# How long does a buried void in implanted germanium survive an anneal?

## Question

I am modelling the anneal of antimony-implanted germanium in which isolated voids lie below a porous surface layer. For a void of initial radius $R_0$ that loses vacancies to distant sinks by bulk diffusion, I would like to use

$$R^3=R_0^3-\frac{6\gamma\Omega^2D_VC_V}{kT}\,t ,$$

where $\gamma$ is the surface energy, $\Omega$ the atomic volume, $D_V$ the vacancy diffusivity and $C_V$ the equilibrium vacancy density.

Where do the cube, the factor 6 and the square of $\Omega$ come from? The formula is supposed to require $2\gamma\Omega/(RkT)\ll1$, but that quantity diverges as the void closes, so may I still set $R=0$ to get a lifetime? And how far away must the porous layer be to count as distant?

## Answer

The curvature of the void wall raises the vacancy density next to it, the excess diffuses to the sinks, and each vacancy that leaves takes one atomic volume out of the void. Steps 1 to 5 turn this into your formula. Steps 6 and 7 bound the errors made by setting $R=0$ and by placing the sinks at infinity.

### Premises and conventions

The vacancy density $C$ is a mean number per unit volume, so the fraction of vacant sites is $\Omega C$. The temperature is $T$, Boltzmann's constant is $k$, and $r$ is the distance from the centre of the void. Currents count as positive outward.

1. The crystal is a continuum at uniform, constant temperature, with volume $\Omega$ per lattice site. It is under no applied pressure, and its elastic energy is left out.
2. The void contains no gas and remains a sphere. Its surface energy $\gamma$ is independent of orientation and radius.
3. Matter is carried by single vacancies. They are dilute, $\Omega C\ll1$, do not interact, feel no drift force and diffuse with a constant $D_V$. None is created or destroyed between the void and the sinks. The antimony is taken as uniform and at rest, and it enters through the values of $\gamma$, $D_V$ and $C_V$.
4. The void wall is in local equilibrium with the vacancies next to it, so that diffusion sets the rate.
5. The sinks are far away compared with $R$ and hold the density at $C_V$, the value in equilibrium with a flat surface. No excess of point defects remains from the implantation.
6. The diffusion field is quasi-stationary: at each moment it is the steady field belonging to the current radius.

### 1. Chemical potential of a vacancy

Let $g_f$ be the free energy, without the entropy of mixing, needed to form a vacancy by moving an atom from the interior to a flat surface. For $n$ vacancies on $M$ sites there are $\binom{M}{n}$ arrangements. With Stirling's formula and $1\ll n\ll M$, the free energy of the vacancies is

$$G_V=ng_f-kT\ln\binom{M}{n}\simeq ng_f+kT\left(n\ln\frac nM-n\right).$$

Differentiating with respect to $n$ and using $n/M=\Omega C$ gives the chemical potential

$$\mu=g_f+kT\ln(\Omega C).$$

A flat surface creates and absorbs vacancies without changing its area, so equilibrium with it requires $\mu=0$. This fixes $C_V=\Omega^{-1}e^{-g_f/kT}$, and therefore

$$\mu=kT\ln\frac{C}{C_V}. \tag{1}$$

### 2. Vacancy density at the void wall

A void of radius $R$ consists of $N=4\pi R^3/(3\Omega)$ empty sites and has the surface free energy $G_s=4\pi\gamma R^2$. The change of this energy per empty site is

$$\frac{dG_s}{dN}=\frac{dG_s/dR}{dN/dR}=\frac{8\pi\gamma R}{4\pi R^2/\Omega}=\frac{2\gamma\Omega}{R}.$$

The void emits a vacancy when an atom moves from the lattice onto its wall. This lowers $N$ by one and adds one vacancy to the crystal, so the total free energy changes by $\mu-2\gamma\Omega/R$. By premise 4 this change is zero at the wall. Equation (1) then gives the Gibbs–Thomson relation for the density $C_s$ at the wall:

$$C_s=C_V\,e^{\ell/R},\qquad \ell\equiv\frac{2\gamma\Omega}{kT}. \tag{2}$$

The capillary length $\ell$ is positive, so $C_s>C_V$.

### 3. The diffusion current

By premises 3 and 6 the density obeys Laplace's equation. With spherical symmetry this reads

$$\frac1{r^2}\frac{d}{dr}\left(r^2\frac{dC}{dr}\right)=0 ,$$

and two integrations give $C=A+B/r$. Premise 5 sets $A=C_V$, and the condition $C(R)=C_s$ sets $B=R(C_s-C_V)$:

$$C(r)=C_V+(C_s-C_V)\frac Rr .$$

Fick's law gives the flux density $-D_V\,dC/dr=D_V(C_s-C_V)R/r^2$. Multiplying by the area $4\pi r^2$ gives the number of vacancies that leave per unit time:

$$I=4\pi D_VR\,(C_s-C_V). \tag{3}$$

This current is positive and independent of $r$, so the vacancies emitted by the wall flow to the sinks.

### 4. Motion of the wall

To leading order in $\Omega C$, the void loses empty sites at the rate at which vacancies are carried away, $dN/dt=-I$. Hence

$$\frac{4\pi R^2}{\Omega}\frac{dR}{dt}=-4\pi D_VR\,(C_s-C_V).$$

Inserting (2) gives the equation of motion

$$\frac{dR}{dt}=-\frac{D_s}{R}\left(e^{\ell/R}-1\right),\qquad D_s\equiv\Omega D_VC_V , \tag{4}$$

where $D_s$ is the vacancy diffusivity multiplied by the equilibrium fraction of vacant sites.

Equation (4) provides a consistency check on premise 6. The field around the void adjusts on the diffusion time scale $R^2/D_V$, while the radius changes on the time scale $R/|dR/dt|$. Their ratio is

$$\frac{R\,|dR/dt|}{D_V}=\Omega\,(C_s-C_V),$$

which is small under the dilution condition of premise 3.

### 5. The cube law and the lifetime

Now add the condition $\ell/R\ll1$ and keep the first order, $e^{\ell/R}-1\simeq\ell/R$. Equation (4) becomes

$$R^2\frac{dR}{dt}=-\ell D_s=-\frac{2\gamma\Omega^2D_VC_V}{kT}.$$

The left side is $\tfrac13\,d(R^3)/dt$ and the right side is constant. Integration from $R(0)=R_0$ gives

$$\boxed{R^3=R_0^3-\frac{6\gamma\Omega^2D_VC_V}{kT}\,t} \tag{5}$$

and setting $R=0$ gives the lifetime

$$\boxed{\tau_0=\frac{R_0^3}{3\ell D_s}=\frac{kT\,R_0^3}{6\gamma\Omega^2D_VC_V}} \tag{6}$$

Each factor can now be traced.

- **The cube.** The excess density $C_V\ell/R$ falls as $1/R$, while the factor $4\pi D_VR$ in (3) grows as $R$. Their product $I_0=4\pi D_VC_V\ell$ is independent of the radius. The volume therefore falls linearly in time, and $\tau_0=N_0/I_0$, where $N_0$ is the initial number of empty sites.
- **The factor 6.** It is the 2 of the curvature $2/R$ multiplied by the 3 from integrating $R^2\,dR$.
- **The square of $\Omega$.** One factor converts the capillary pressure $2\gamma/R$ into an energy per vacancy. The other converts the number of vacancies lost into a volume.

By (6), doubling the initial radius multiplies the lifetime by 8. By (5), a void reaches half its initial radius at $t=\tfrac78\tau_0$.

### 6. Why you may set R = 0

To find the error of the linearisation, separate the variables in (4) with the exponential kept. With $\rho=R/R_0$ and $x_0=\ell/R_0$, the time to reach $R=0$ is

$$\tau=\frac1{D_s}\int_0^{R_0}\frac{R\,dR}{e^{\ell/R}-1}=\tau_0\cdot3x_0\int_0^1\frac{\rho\,d\rho}{e^{x_0/\rho}-1}. \tag{7}$$

Since $e^x-1>x$ for $x>0$, the integrand of the first form is less than $R^2/\ell$, and so $\tau<\tau_0$.

Two-sided bounds follow from the identity $1/(e^x-1)=\tfrac12\coth(x/2)-\tfrac12$ and the partial-fraction expansion of the hyperbolic cotangent:

$$\frac1{e^x-1}=\frac1x-\frac12+\sum_{j=1}^\infty\frac{2x}{x^2+4\pi^2j^2}.$$

For $x>0$ each term of the sum is positive and less than $x/(2\pi^2j^2)$. Because $\sum_j j^{-2}=\pi^2/6$, the sum lies between 0 and $x/12$. Put $x=x_0/\rho$, multiply by $3x_0\rho$ and integrate over $\rho$ from 0 to 1. The terms $1/x$, $-1/2$ and $x/12$ contribute $1$, $-3x_0/4$ and $x_0^2/4$ respectively, so

$$1-\frac34x_0<\frac{\tau}{\tau_0}<1-\frac34x_0+\frac14x_0^2 . \tag{8}$$

Thus (6) overestimates $\tau$ by less than $\tfrac34x_0\tau_0$. For the lifetime, it suffices that $2\gamma\Omega/(RkT)$ be small at the **initial** radius.

The lifetime stays below the cube-law value and approaches it as $x_0\to0$, where the two bounds in (8) close in on it. The curves show $\tau/\tau_0$ from (7) and these bounds against $x_0=\ell/R_0$, the only parameter on which they depend. For the void of step 8, marked at $x_0$ = 0.167, the ratio is 0.882 and lies almost on the upper bound.

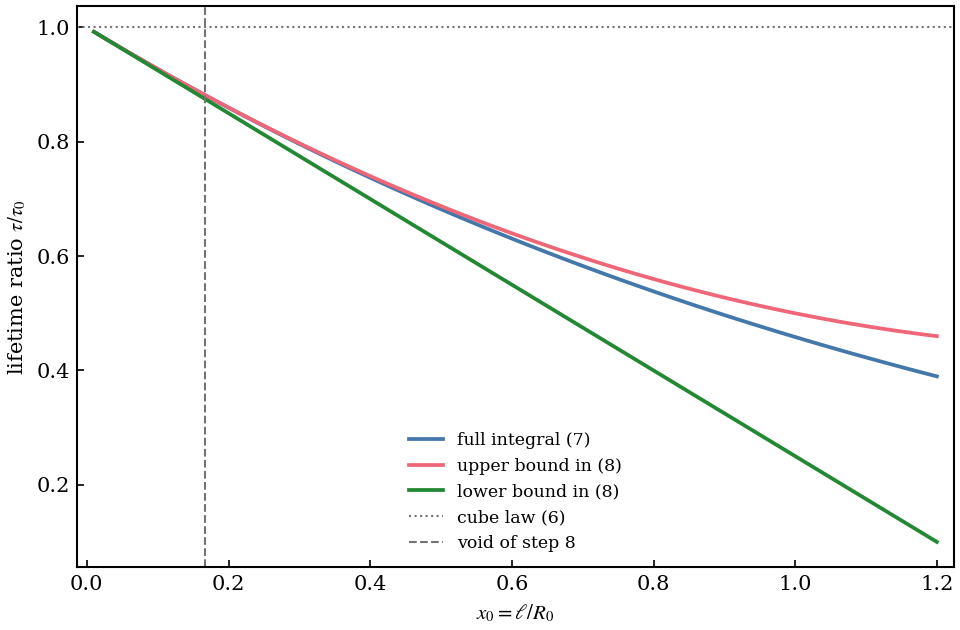

The integral (7) also runs through radii so small that (2) violates the dilution premise. Let $R_c$ be a radius down to which the premises hold. The same inequality $e^x-1>x$ shows that the interval $0<R<R_c$ contributes less than

$$\frac{R_c^3}{3\ell D_s}=\tau_0\left(\frac{R_c}{R_0}\right)^3 \tag{9}$$

to the integral. The time needed to shrink from $R_0$ to $R_c$ therefore differs from $\tau$ by less than this amount.

### 7. How distant the porous layer must be

Replace premise 5 by a model of the lower boundary of the porous layer: a plane $z=0$ held at $C=C_V$. Take the void to remain spherical, with its centre fixed at the depth $z=d>R_0$.

The excess $C-C_V$ must solve Laplace's equation, vanish on the plane and equal $C_s-C_V$ on the sphere. It can be built by the method of images from point sources. A source of strength $q$ contributes $q/s$ at distance $s$ and emits the current $4\pi D_Vq$.

Start with $q_0=R(C_s-C_V)$ at $z_0=d$, which gives the required value on the sphere. A source $q_j$ at $z_j$ is cancelled on the plane by a mirror source $-q_j$ at $-z_j$. That mirror source lies a distance $d+z_j$ from the centre of the void, and it is cancelled on the sphere by its Kelvin image

$$q_{j+1}=q_j\,\frac{R}{d+z_j},\qquad z_{j+1}=d-\frac{R^2}{d+z_j}.$$

If $z_j>d-R$, then $d+z_j>R$ and hence $z_{j+1}>d-R$. By induction all the positive sources lie inside the void, and

$$0<\frac{q_{j+1}}{q_j}<\frac{R}{2d-R}<1 .$$

The series of images therefore converges. The mirror sources lie outside the void and send no net current through its wall. The current (3) is thus multiplied by $F=\sum_jq_j/q_0$, and comparison with a geometric series gives

$$1<F<\left(1-\frac{R}{2d-R}\right)^{-1}.$$

The upper bound increases with $R$, so its value at $R_0$ holds throughout the anneal. The integrand of (7) is divided by $F$, and the lifetime $\tau_d$ next to the plane satisfies

$$\tau\left(1-\frac{R_0}{2d-R_0}\right)<\tau_d<\tau . \tag{10}$$

The porous layer shortens the lifetime by a fraction less than $R_0/(2d-R_0)$. Together, (8) and (10) show that under the stated premises the lifetime (6) applies when $\ell\ll R_0\ll d$.

### 8. Numerical illustration

Take a void with $R_0$ = 20 nm whose centre lies $d$ = 200 nm below the porous layer of an antimony-implanted germanium wafer, annealed at $T$ = 1000 K. The four properties below are assumed, round parameters of a model of the doped crystal at this temperature, so the results are those of the model.

| Parameter | Assumed value |
|---|---|
| Surface energy $\gamma$ | 1 J/m² |
| Atomic volume $\Omega$ | 0.023 nm³ |
| Vacancy diffusivity $D_V$ | 10⁻⁶ cm²/s |
| Equilibrium vacancy density $C_V$ | 5 × 10¹⁴ cm⁻³ |

These give $\ell$ = 3.33 nm, $x_0$ = 0.167 and $D_s$ = 1.15 nm²/s. The void starts with $N_0$ = 1.46 × 10⁶ empty sites and, in the linearised law, emits $I_0$ = 2090 vacancies per second. Equation (6) gives

$\tau_0$ = **696 s**.

Numerical integration of (7) gives $\tau/\tau_0$ = 0.8818, which lies between the bounds 0.8751 and 0.8820 of (8). With the sinks at infinity, the lifetime is therefore $\tau$ = 614 s.

At $R_c=\ell$ the fraction of vacant sites at the wall is 3.1 × 10⁻⁸, so the dilution condition, and with it the time-scale condition of step 4, is met down to that radius. By (9), the remaining radii contribute less than 3.2 s to $\tau$.

By (10), the porous layer shortens the lifetime by less than 5.3 %. The model void therefore closes after a time between **581 s and 614 s**.